# Phase-error tolerance and timing-limited write error rate

## The claim and its conventions

A magnetic free layer is written by a voltage pulse that removes its perpendicular anisotropy. While the pulse lasts, the magnetization turns about an in-plane bias field, and a half-turn carries it from one perpendicular state to the other. Let the turn end at phase $\pi+\delta$ instead of $\pi$. Two statements will be derived.

1. The layer relaxes to the target state if
$$|\delta|<\delta_c,\qquad \sin^2\delta_c=\frac{1-h}{1+h},\qquad 0<\delta_c<\frac{\pi}{2}.$$
2. If $\delta$ is Gaussian with zero mean and standard deviation $s$ in radians, the write error rate obeys
$$P_{\rm err}\le \operatorname{erfc}\!\left(\frac{\delta_c}{\sqrt2\,s}\right).$$

**The model.** The free layer is a single macrospin with unit vector $\mathbf m=(x,y,z)$, where $z$ is the film normal. The bias field $H>0$ points along $x$. Without the pulse, the net perpendicular anisotropy field, demagnetization included, is $H_{k0}$, and $h=H/H_{k0}$ lies between 0 and 1. In units of $H_{k0}$ the effective field is

$$\mathbf b=(h,0,0)\ \text{during the pulse},\qquad \mathbf b=(h,0,z)\ \text{after it}.$$

With dimensionless time $\tau=\gamma\mu_0H_{k0}t$ and $\gamma>0$, the equation of motion in Landau–Lifshitz form is

$$\frac{d\mathbf m}{d\tau}=-\mathbf m\times\mathbf b+\alpha\left[\mathbf b-(\mathbf m\cdot\mathbf b)\,\mathbf m\right].$$

Low damping enters as a premise: $\alpha=0$ during the pulse and $\alpha>0$ after it. The pulse edges are instantaneous, and thermal agitation is left out.

**The start and the target.** Before the pulse the layer rests where $\mathbf m$ is parallel to $(h,0,z)$ with $z>0$. This gives $x=h$, $y=0$, $z=c$, with $c=\sqrt{1-h^2}$. The target is the mirror state $(h,0,-c)$.

> **Pause and predict.** The condition on $\sin^2\delta$ is also met near $\delta=\pi$. Why must $\delta$ be restricted to acute angles?

At $\delta=\pi$ the magnetization has made a full turn and is back at its start. The sine cannot tell this from a perfect half-turn; the sign of $\cos\delta$ can.

## Route 1: an energy barrier

### Step 1. Where the pulse leaves the magnetization

During the pulse the components obey

$$\dot x=0,\qquad \dot y=-hz,\qquad \dot z=hy,$$

where a dot means $d/d\tau$. With the stated start, the solution is

$$x=h,\qquad y=-c\sin(h\tau),\qquad z=c\cos(h\tau).$$

Substitution confirms both rates. The phase is $h\tau=\gamma\mu_0Ht$, so at phase $\pi+\delta$

$$x=h,\qquad y=c\sin\delta,\qquad z=-c\cos\delta.$$

### Step 2. The energy after the pulse

Divide the energy density by $\mu_0M_sH_{k0}$, where $M_s$ is the saturation magnetization. The result is

$$\varepsilon=-\tfrac12z^2-hx,$$

whose negative gradient is $(h,0,z)$, the field given above.

> **Pause and predict.** To return to the wrong state, the magnetization must cross the equator $z=0$. What is the least energy it can have there?

On the equator $\varepsilon=-hx$. Since $x\le1$, every equatorial point has $\varepsilon\ge-h$, with equality at $x=1$. The barrier energy is therefore $-h$.

### Step 3. Compare the two energies

At the end of the pulse

$$\varepsilon_0=-\tfrac12(1-h^2)\cos^2\delta-h^2.$$

The margin below the barrier is

$$-h-\varepsilon_0=\tfrac12(1-h^2)\cos^2\delta-h(1-h)
=\frac{1-h}{2}\left[(1+h)\cos^2\delta-2h\right].$$

Replacing $\cos^2\delta$ by $1-\sin^2\delta$ gives

$$-h-\varepsilon_0=\frac{1-h}{2}\left[(1-h)-(1+h)\sin^2\delta\right].$$

Because $1-h>0$, the margin is positive precisely when $\sin^2\delta<(1-h)/(1+h)$. If also $|\delta|<\pi/2$, then $z=-c\cos\delta<0$, and the magnetization starts its relaxation on the target side.

### Step 4. Damping cannot lift it over the barrier

> **Pause and predict.** The precession torque is perpendicular to $\mathbf b$. Which term alone can change $\varepsilon$, and with what sign?

The chain rule gives $\dot\varepsilon=-\mathbf b\cdot\dot{\mathbf m}$. The precession term drops out, leaving

$$\dot\varepsilon=-\alpha\left[|\mathbf b|^2-(\mathbf m\cdot\mathbf b)^2\right]=-\alpha\,|\mathbf m\times\mathbf b|^2\le0.$$

The energy stays below $-h$, so the path cannot touch the equator. It remains in the target hemisphere.

It must also come to rest at the target. The energy stops falling where $\mathbf m\times\mathbf b=0$, which means

$$yz=0,\qquad z(h-x)=0,\qquad hy=0.$$

Hence $y=0$, and either $z=0$ or $x=h$. The one such point with $z<0$ is $(h,0,-c)$. The set with $z<0$ and $\varepsilon\le\varepsilon_0$ is closed and bounded, and the motion stays inside it. LaSalle's invariance principle then gives convergence to $(h,0,-c)$. The first statement is proved.

### Step 5. From the phase limit to an error rate

Every write with $|\delta|<\delta_c$ succeeds. An error therefore requires $|\delta|\ge\delta_c$, and its probability is at most the weight of the two Gaussian tails:

$$P_{\rm err}\le 2\int_{\delta_c}^{\infty}\frac{e^{-\delta^2/(2s^2)}}{\sqrt{2\pi}\,s}\,d\delta.$$

With $q=\delta/(\sqrt2\,s)$ this becomes

$$P_{\rm err}\le\frac{2}{\sqrt\pi}\int_{\delta_c/(\sqrt2s)}^\infty e^{-q^2}\,dq
=\operatorname{erfc}\!\left(\frac{\delta_c}{\sqrt2\,s}\right).$$

> **Pause and predict.** Why does the argument give "at most" and not "equal to"?

A phase outside the window is not thereby an error. For instance, $\delta=2\pi$ lands on the target again, yet the tails count it as a failure.

## Route 2: a circle inside a disc

This route uses no energy. It follows the shadow of $\mathbf m$ on the film plane.

### Step 1. The pulse as a rotation in the complex plane

Put $\zeta=y+iz$. The pulse equations combine into

$$\dot\zeta=-hz+ihy=ih\zeta,\qquad \zeta(0)=ic.$$

Thus $\zeta=ic\,e^{ih\tau}$. At phase $\pi+\delta$ this is $\zeta=-ic\,e^{i\delta}$, while $x$ remains $h$. The real part gives the shadow at the end of the pulse:

$$(x,y)=(h,\;c\sin\delta).$$

The imaginary part is $z=-c\cos\delta$, which is negative for $|\delta|<\pi/2$.

### Step 2. The shadow moves on a circle

After the pulse, precession alone gives

$$\dot x=-zy,\qquad \dot y=z(x-h).$$

> **Pause and predict.** Read these as motion in the plane. About which point does the shadow turn?

It turns about $(h,0)$ at the angular rate $z$. Let $\rho$ be its distance from that point:

$$\rho^2=(x-h)^2+y^2.$$

Precession leaves this distance unchanged, because

$$\tfrac12\frac{d\rho^2}{d\tau}=(x-h)(-zy)+y\,z(x-h)=0.$$

Both perpendicular states have the shadow $(h,0)$, one with $z>0$ and the other with $z<0$. The equator is the rim $x^2+y^2=1$ of the unit disc. To change hemisphere, the shadow must touch this rim.

### Step 3. Will the circle reach the rim?

> **Pause and predict.** How far is the centre $(h,0)$ from the nearest point of the rim?

The nearest rim point is $(1,0)$, at distance $1-h$. The pulse leaves the shadow at distance

$$\rho_0=c\,|\sin\delta|=\sqrt{1-h^2}\,|\sin\delta|.$$

The circle stays clear of the rim if $\rho_0<1-h$. Squaring and dividing by $1-h^2$ gives

$$\sin^2\delta<\frac{(1-h)^2}{(1-h)(1+h)}=\frac{1-h}{1+h}.$$

### Step 4. Damping shrinks the circle

Let $w=\mathbf m\cdot\mathbf b=hx+z^2$. Damping adds $\alpha(h-wx)$ to $\dot x$ and $-\alpha wy$ to $\dot y$. Therefore

$$\tfrac12\frac{d\rho^2}{d\tau}=\alpha\left[(x-h)(h-wx)-wy^2\right].$$

Expand the bracket, and use $x^2+y^2=1-z^2$ and $hx=w-z^2$:

$$(x-h)(h-wx)-wy^2=hx-h^2+whx-w(1-z^2)=w^2-z^2-h^2.$$

Since $|\mathbf b|^2=h^2+z^2$, this equals $-|\mathbf m\times\mathbf b|^2$. Writing out the components of the cross product gives

$$\tfrac12\frac{d\rho^2}{d\tau}=-\alpha\left(z^2\rho^2+h^2y^2\right)\le0.$$

So $\rho\le\rho_0$ at all later times. The shadow then lies within $h+\rho_0<1$ of the disc's centre, and

$$z^2\ge\kappa,\qquad \kappa=1-(h+\rho_0)^2>0.$$

> **Pause and predict.** What does a positive lower limit on $z^2$ say about the sign of $z$ and about the decay of $\rho$?

A continuous $z$ cannot change sign without passing zero, so it stays negative. The decay rate also has a lower limit, and

$$\rho^2(\tau)\le\rho_0^2\,e^{-2\alpha\kappa\tau},$$

with $\tau$ counted from the end of the pulse. The shadow converges to $(h,0)$ with $z<0$. That is the target.

### Step 5. The error rate from a growing time window

Let the pulse duration be $t_\pi+\xi$, where $t_\pi=\pi/(\gamma\mu_0H)$ is the half-turn time. The timing error $\xi$ is Gaussian with zero mean and standard deviation $\sigma$. Since phase is proportional to duration,

$$\delta=\frac{\pi\xi}{t_\pi},\qquad s=\frac{\pi\sigma}{t_\pi}.$$

Let $Q(\Delta)$ be the probability that $|\xi|\ge\Delta$. With no window, $Q(0)=1$. Widening the window by $d\Delta$ on each side removes two equal strips of probability:

$$\frac{dQ}{d\Delta}=-\frac{2}{\sqrt{2\pi}\,\sigma}\,e^{-\Delta^2/(2\sigma^2)}.$$

The function $\operatorname{erfc}[\Delta/(\sqrt2\,\sigma)]$ has this derivative and equals 1 at $\Delta=0$, so it is $Q$. The window that guarantees success has half-width $\Delta_c=t_\pi\delta_c/\pi$. Then $\Delta_c/\sigma=\delta_c/s$, and

$$P_{\rm err}\le Q(\Delta_c)=\operatorname{erfc}\!\left(\frac{\delta_c}{\sqrt2\,s}\right).$$

## Worked case: a fast half-turn with jitter

The half-turn takes 0.2 ns, and the pulse duration has an rms jitter of 20 ps. The model free layer has an assumed anisotropy field $\mu_0H_{k0}$ of 400 mT and an assumed $g$-factor of 2, with $\gamma=ge/(2m_e)$.

> **Pause and predict.** Which of $s$ and $\delta_c$ can be found from the timing data alone?

The phase noise can, since $s=\pi\sigma/t_\pi$. The limiting angle also needs $h$, which follows from $\mu_0H=\pi/(\gamma t_\pi)$.

| Quantity | Value |
|---|---|
| phase noise $s$ | 0.314 rad |
| bias field $\mu_0H$ | 89.3 mT |
| field ratio $h$ | 0.223 |
| limiting angle $\delta_c$ | 0.922 rad |
| timing half-width $\Delta_c$ | 58.7 ps |
| bound on the error rate | 0.00334 |

A write whose timing error equals one standard deviation leaves the shadow at $\rho_0=$ 0.301. The rim is at distance $1-h=$ 0.777, so this write succeeds.

**Exercise 1.** What rms jitter brings the bound down to 10⁻⁶, with all else unchanged?

*Answer.* Solve $\operatorname{erfc}(q)=P$ for the wanted bound $P$, then use $\sigma=\Delta_c/(\sqrt2\,q)$. The jitter must be 12.0 ps.

**Exercise 2.** Keep the jitter and the anisotropy field, but halve the bias field. Predict the direction of the change before calculating.

*Answer.* The half-turn time doubles, so $s$ halves. At the same time $h$ halves, which enlarges $\delta_c$. Both changes lower the bound, which becomes 1.90 × 10⁻¹².

**Exercise 3.** Keep the half-turn time and the jitter, but raise $H_{k0}$ without limit. Does the bound go to zero?

*Answer.* No. As $h\to0$, $\delta_c$ tends to $\pi/2$, and the bound tends to $\operatorname{erfc}[t_\pi/(2\sqrt2\,\sigma)]$, here 5.73 × 10⁻⁷.

The bound for the model free layer, with $\mu_0H_{k0}=$ 400 mT, is compared with its limit for $h\to0$ as the jitter varies, both at a half-turn time of 0.2 ns. The limit lies lower throughout, and the gap widens as the jitter falls. The wanted bound of Exercise 1 is met at a jitter of 12.0 ps for the model layer and at 20.4 ps in the limit, so raising the anisotropy field relaxes the demand on timing but does not remove it.

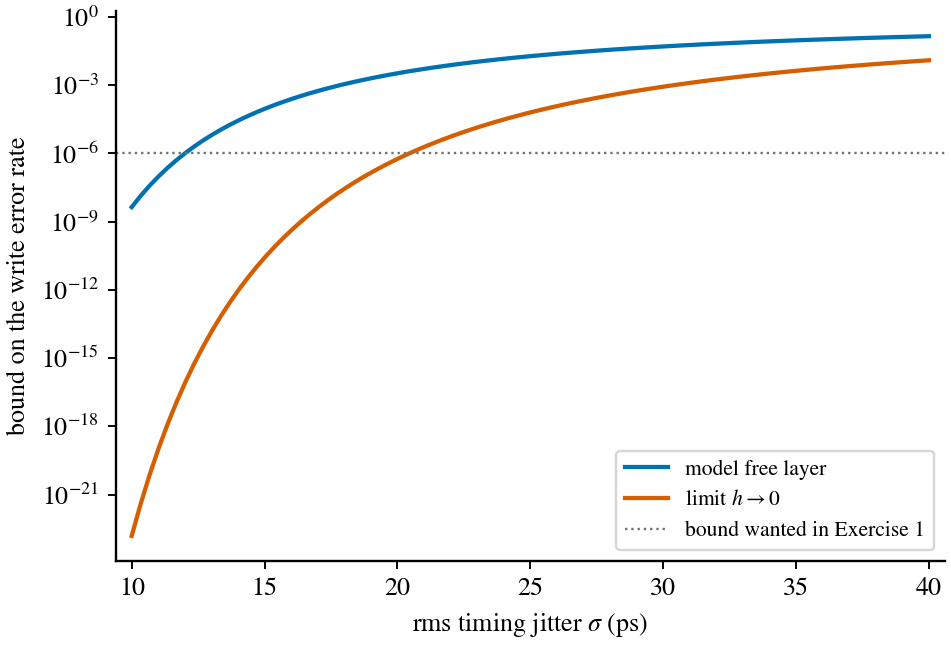

## What each route assumes

**Both routes** assume:

- a macrospin that starts at rest in equilibrium, with $0<h<1$;
- full cancellation of the net anisotropy by a pulse with instantaneous edges;
- no damping during the pulse, and positive damping after it;
- no thermal agitation;
- a Gaussian phase error centred on the perfect half-turn.

**Route 1** also assumes that the post-pulse torque comes from the energy $\varepsilon$ and that damping lowers this energy except at stationary points. Its barrier argument needs no particular damping law beyond that property. Convergence rests on LaSalle's principle, and the route yields no relaxation rate.

**Route 2** assumes the explicit Landau–Lifshitz torque with an anisotropy field linear in $z$. Under precession alone, this field makes the shadow move on a circle. In return, the route needs neither an energy nor a convergence theorem, and it supplies a decay rate.

The two pictures meet in the identity

$$\rho^2=1+h^2+2\varepsilon,$$

which follows from $x^2+y^2=1-z^2$. At the barrier $\varepsilon=-h$, it gives $\rho=1-h$: the lowest point of the energy barrier is the point where the circle first touches the rim.